## Bessel filtering of word-line voltage ripple

### Premises and conventions

A gate-all-around cell string is modelled as an infinitely long circular cylinder with axis $z$. The radial coordinate is $r$, and the gate surface lies at $r=R_g$. The derivation rests on four premises.

1. The region $0\le r\le R_g$ has one uniform permittivity $\varepsilon$ and contains no charge. This includes the channel region, so the channel radius is a position at which the potential is evaluated and not a material boundary.
2. The fields are static, with $\mathbf E=-\nabla\phi$.
3. The potential on the whole surface $r=R_g$, on the gates and on the gaps between them, is prescribed as
$$\phi(R_g,z)=V_0+V_1\cos kz,\qquad k=\frac{2\pi}{P}.$$
Here $V_0$ is the mean, $V_1$ is the ripple amplitude (half the peak-to-peak value), and $P$ is the spatial period.
4. The potential is smooth in the closed cylinder and repeats along $z$ with period $P$.

For identical, equally spaced word lines at equal voltage, $P$ is the word-line pitch. The origin $z=0$ is placed at the midplane of a gate.

### The boundary-value problem has one solution

Gauss's law in a charge-free region of uniform permittivity gives $\nabla\cdot(\varepsilon\mathbf E)=-\varepsilon\nabla^2\phi=0$, hence Laplace's equation $\nabla^2\phi=0$.

Let $u$ be the difference of two solutions that satisfy the premises. Then $\nabla^2u=0$, $u=0$ at $r=R_g$, and $u$ has period $P$ in $z$. Green's first identity over one period of the cylinder reads
$$\int|\nabla u|^2\,dV=\oint u\,\frac{\partial u}{\partial n}\,dS-\int u\,\nabla^2u\,dV .$$
The last integral vanishes by Laplace's equation. The curved surface contributes nothing because $u=0$ there. The two end faces carry equal values of $u$ and $\partial u/\partial z$ but have opposite outward normals, so their contributions cancel. Therefore $\nabla u=0$ throughout, $u$ is constant, and its value on the gate surface makes that constant zero. Any function that meets the premises is thus the solution.

### Solving for the radial profile

Try
$$\phi(r,z)=V_0+V_1f(r)\cos kz .$$
For a potential independent of azimuth, Laplace's equation is
$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial\phi}{\partial r}\right)+\frac{\partial^2\phi}{\partial z^2}=0 .$$
The constant $V_0$ satisfies it. Since $\partial_z^2\cos kz=-k^2\cos kz$, the remaining term requires
$$\frac1r\frac{d}{dr}\left(r\frac{df}{dr}\right)=k^2f,\qquad f(R_g)=1 .$$
With $x=kr$ the differential equation becomes
$$\frac1x\frac{d}{dx}\left(x\frac{df}{dx}\right)=f .$$

The modified Bessel function of order zero,
$$I_0(x)=\sum_{m=0}^{\infty}\frac{(x/2)^{2m}}{(m!)^2},$$
solves this equation. The operator on the left turns $x^{2m}$ into $4m^2x^{2m-2}$, so the term of index $m\ge1$ becomes
$$\frac{4m^2x^{2m-2}}{4^m(m!)^2}=\frac{(x/2)^{2(m-1)}}{[(m-1)!]^2},$$
which is the term of index $m-1$. The term $m=0$ is constant and gives zero. Summation reproduces $I_0(x)$. The series converges for every $x$ and contains even powers of $r$, so it is smooth on the axis.

All terms of the series are non-negative and the first is 1, hence $I_0(kR_g)\ge1$ and division by it is allowed. The boundary condition then fixes $f(r)=I_0(kr)/I_0(kR_g)$, and

$$\boxed{\phi(r,z)=V_0+V_1\,T(r,k)\cos kz,\qquad T(r,k)=\frac{I_0(kr)}{I_0(kR_g)},\qquad k=\frac{2\pi}{P}}$$

The mean reaches every radius unchanged, while the ripple is multiplied by the filter factor $T$.

### Shorter periods are filtered more strongly

Define $I_1(x)=dI_0/dx$. Its series has positive terms for $x>0$, so $I_1(x)>0$. To compare $I_1$ with $I_0$, use
$$I_0(x)=\frac1\pi\int_0^\pi e^{x\cos\theta}\,d\theta .$$
This follows by expanding the exponential: odd powers of $\cos\theta$ integrate to zero, and
$$\frac1\pi\int_0^\pi\cos^{2m}\theta\,d\theta=\frac{(2m)!}{4^m(m!)^2}$$
restores the series of $I_0$. Differentiation with respect to $x$ gives the integral for $I_1$, and subtraction gives
$$I_0(x)-I_1(x)=\frac1\pi\int_0^\pi(1-\cos\theta)\,e^{x\cos\theta}\,d\theta>0 .$$
Thus $0<I_1(x)<I_0(x)$ for $x>0$.

Now let
$$g(x)=\frac{x\,I_1(x)}{I_0(x)} .$$
The radial equation is $(xI_1)'=xI_0$, so the quotient rule yields
$$g'(x)=x\left[1-\frac{I_1(x)^2}{I_0(x)^2}\right]>0 \qquad (x>0).$$
The logarithmic derivative of the filter factor at fixed radius is
$$\frac{\partial\ln T}{\partial k}=\frac{r\,I_1(kr)}{I_0(kr)}-\frac{R_g\,I_1(kR_g)}{I_0(kR_g)}=\frac{g(kr)-g(kR_g)}{k} .$$
Because $g$ increases, this is negative for every $0\le r<R_g$. A smaller $P$ means a larger $k$, and therefore a smaller transmitted fraction of the ripple.

The same result orders the harmonics of a surface potential. If
$$\phi(R_g,z)=V_0+\sum_{n=1}^{N}V_n\cos\frac{2\pi nz}{P},$$
linearity gives
$$\phi(r,z)=V_0+\sum_{n=1}^{N}V_n\,T\!\left(r,\frac{2\pi n}{P}\right)\cos\frac{2\pi nz}{P},$$
and the fraction transmitted to a given interior radius decreases with $n$.

### Comparison with a flat gate surface

Let $d=R_g-r$ be the distance from the gate surface. Beneath a flat surface with the same ripple, the decaying potential $V_1e^{-kd}\cos kz$ satisfies Laplace's equation in the coordinates $d$ and $z$. Its filter factor is $e^{-kd}$. For the cylinder, integration of $I_0'/I_0=I_1/I_0$ gives
$$\ln T=-\int_{kr}^{kR_g}\frac{I_1(x)}{I_0(x)}\,dx .$$
The integrand lies between 0 and 1 for $x>0$, so for $r<R_g$
$$e^{-kd}<T(r,k)<1 .$$
At equal depth and equal period, the cylinder transmits more ripple than the flat surface.

For fixed $r>0$ and $k\to\infty$, the asymptotic law $I_0(x)\sim e^x/\sqrt{2\pi x}$ gives
$$T(r,k)\sim\sqrt{\frac{R_g}{r}}\;e^{-kd}.$$
The square root is the curvature correction to the flat-surface factor in this limit.

### Field components and flux balance

The field components follow from the boxed potential:
$$E_z=kV_1\frac{I_0(kr)}{I_0(kR_g)}\sin kz,\qquad E_r=-kV_1\frac{I_1(kr)}{I_0(kR_g)}\cos kz .$$
They can be checked with Gauss's law on the section $-P/4\le z\le P/4$. Since $\int_{-P/4}^{P/4}\cos kz\,dz=2/k$, the outward flux of $\mathbf E$ through the curved surface is
$$\Phi_{\rm side}=-4\pi R_gV_1\frac{I_1(kR_g)}{I_0(kR_g)} .$$
On both end faces the outward axial field is $kV_1I_0(kr)/I_0(kR_g)$. Integrating $(xI_1)'=xI_0$ gives $\int_0^{R_g}rI_0(kr)\,dr=R_gI_1(kR_g)/k$, so the two faces together carry
$$\Phi_{\rm ends}=2\cdot2\pi kV_1\frac{R_gI_1(kR_g)}{k\,I_0(kR_g)}=4\pi R_gV_1\frac{I_1(kR_g)}{I_0(kR_g)} .$$
The sum is zero, as required for a section without charge. For $V_1>0$, the flux that enters beneath the gate leaves axially through the end faces.

### Numerical illustration

Consider a uniform word-line pattern with pitch $P=50$ nm and gate radius $R_g=60$ nm. The model takes an assumed channel radius $r_c=45$ nm and an assumed first-harmonic amplitude $V_1=1$ V on the gate surface.

The wavenumber is $k=2\pi/P=0.126$ nm$^{-1}$, so $kR_g=7.54$ and $kr_c=5.65$. The filter factor at the channel radius is
$$T(r_c,k)=\frac{I_0(kr_c)}{I_0(kR_g)}=0.177.$$
The ripple amplitude there is $V_1T=177$ mV, and the axial field amplitude is $kV_1T=22.2$ mV/nm. A flat surface at the same depth would have the smaller factor $e^{-kd}=0.152$.

The period $P$ is varied in the figure, which shows the filter factors of the cylinder and of the flat surface at fixed $R_g=60$ nm and $r_c=45$ nm. Both factors fall as the period becomes shorter, and the cylinder transmits more than the flat surface throughout. The vertical line marks the pitch of 50 nm used here.

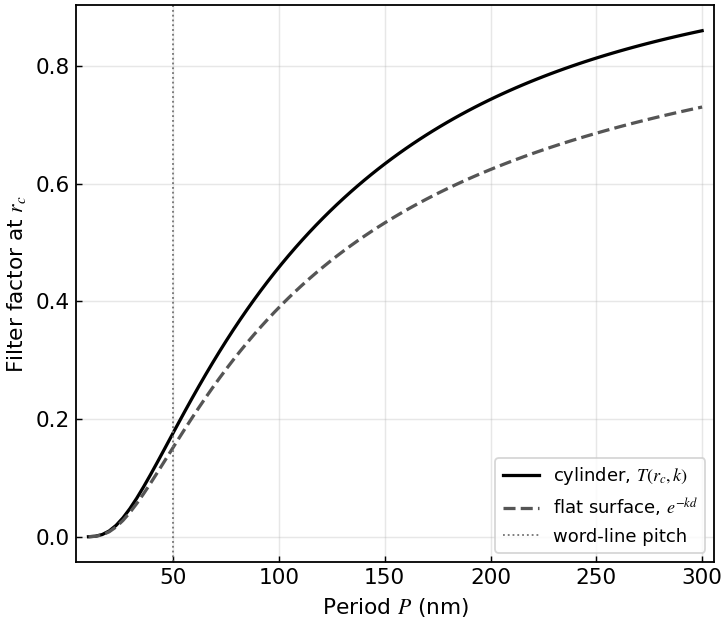

The second harmonic has period $P/2$ and the factor $T(r_c,2k)=0.0267$, which is smaller than that of the first harmonic, in accordance with the monotonicity proof. In this model, a surface ripple of amplitude 1 V at the word-line pitch therefore reaches the channel radius with amplitude 177 mV.